# One damped mode, one dot charge

**Model.** A dot with charge number $n\in\{0,1\}$ pulls on one flexural coordinate $q$ of a model carbon nanotube. The mode has mass $m$ and frequency $\omega_0$, and it is damped by harmonic oscillators $x_k$:

$$H=H_{\rm dot}+\frac{p^2}{2m}+\frac{m\omega_0^2q^2}{2}-Fnq+\sum_k\left[\frac{p_k^2}{2m_k}+\frac{m_k\omega_k^2}{2}\left(x_k-\frac{c_kq}{m_k\omega_k^2}\right)^2\right].$$

The friction is Ohmic at all frequencies:

$$J_B(\omega)=\frac{\pi}{2}\sum_k\frac{c_k^2}{m_k\omega_k}\delta(\omega-\omega_k)=m\gamma\omega,\qquad \omega>0.$$

**Predict:** the charge jumps from 0 to 1. How much energy is released as the coordinates relax?

The squared bath terms relax to zero, and $q$ moves to $F/(m\omega_0^2)$. The reorganisation energy is therefore $\lambda=F^2/(2m\omega_0^2)$, whatever the friction.

## What the dot sees

Without the dot, the mode and bath have mass-weighted normal modes $Q_j$ of frequency $\nu_j$, with $Fq=\sum_jC_jQ_j$. Define $J_{\rm eff}=\frac{\pi}{2}\sum_j(C_j^2/\nu_j)\,\delta(\omega-\nu_j)$. Since

$$F^2\chi(\omega)=\sum_j\frac{C_j^2}{\nu_j^2-(\omega+i0)^2},$$

it follows that $J_{\rm eff}=F^2\,{\rm Im}\,\chi$ for $\omega>0$.

To find $\chi$, drive $q$ as $e^{zt}$ with $z>0$. Eliminating $x_k$ gives the bath force

$$-q\,\frac{2}{\pi}\int_0^\infty\frac{J_B(\omega)}{\omega}\frac{z^2}{z^2+\omega^2}\,d\omega=-m\gamma zq.$$

Continuing to $z=-i\omega$ gives $\chi=1/[m(\omega_0^2-\omega^2-i\gamma\omega)]$, so

$$\boxed{J_{\rm eff}(\omega)=\frac{2\lambda\omega_0^2\gamma\omega}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}}$$

## Solve one case by a kick

Take critical damping, $\gamma=2\omega_0$. **Predict:** how does $q$ move after a unit impulse at rest?

It follows $q(t)=te^{-\omega_0t}/m$. Its sine transform is ${\rm Im}\,\chi$, hence

$$J_{\rm eff}=2\lambda\omega_0^2\int_0^\infty te^{-\omega_0t}\sin\omega t\,dt=\frac{4\lambda\omega_0^3\omega}{(\omega_0^2+\omega^2)^2}.$$

The boxed formula agrees, because $(\omega_0^2-\omega^2)^2+4\omega_0^2\omega^2=(\omega_0^2+\omega^2)^2$. Setting the derivative to zero puts the maximum at $\omega_0/\sqrt3$, with height $3\sqrt3\,\lambda/4$.

Assumed values are $m$ = 10⁻²¹ kg, $\omega_0$ = 6 × 10⁸ s⁻¹ and $F$ = 10⁻¹³ N.

| Quantity | Value |
|---|---|
| Shift $F/(m\omega_0^2)$ | 0.278 nm |
| $\lambda$ | 0.0867 meV |
| Peak frequency | 3.46 × 10⁸ s⁻¹ |
| Peak $J_{\rm eff}$, from the kick integral | 0.113 meV |
| Peak $J_{\rm eff}$, from the boxed formula | 0.113 meV |

## Change the friction

**Predict:** does the area under $J_{\rm eff}/\omega$ depend on $\gamma$?

No. The normal-mode sum at $\omega=0$ gives

$$\int_0^\infty\frac{J_{\rm eff}}{\omega}\,d\omega=\frac{\pi}{2}F^2\chi(0)=\pi\lambda.$$

$J_{\rm eff}/\lambda$ is plotted against $\omega/\omega_0$ for three values of the friction, with $\omega_0$ and $\lambda$ held fixed. More friction lowers the peak and moves it to lower frequency. Since $d\omega/\omega=d\ln\omega$, the logarithmic frequency axis makes the areas under the complete curves equal.

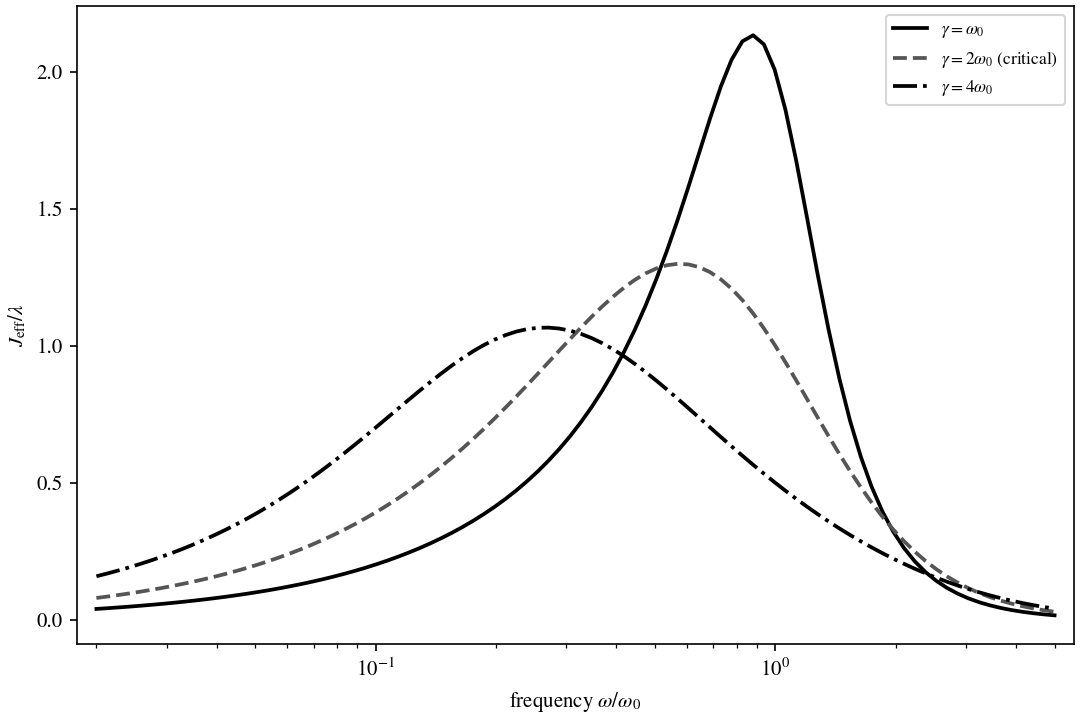

- **Strong friction.** Put $\omega_c=\omega_0^2/\gamma$ and hold $\omega/\omega_c$ fixed as $\gamma/\omega_0\to\infty$. Then $J_{\rm eff}\to2\lambda\omega_c\omega/(\omega^2+\omega_c^2)$, the Drude form.
- **Vanishing friction.** Outside any fixed interval around $\omega_0$, the area under $J_{\rm eff}/\omega$ vanishes in proportion to $\gamma$. The total stays $\pi\lambda$, so $J_{\rm eff}\to\pi\lambda\omega_0\,\delta(\omega-\omega_0)$.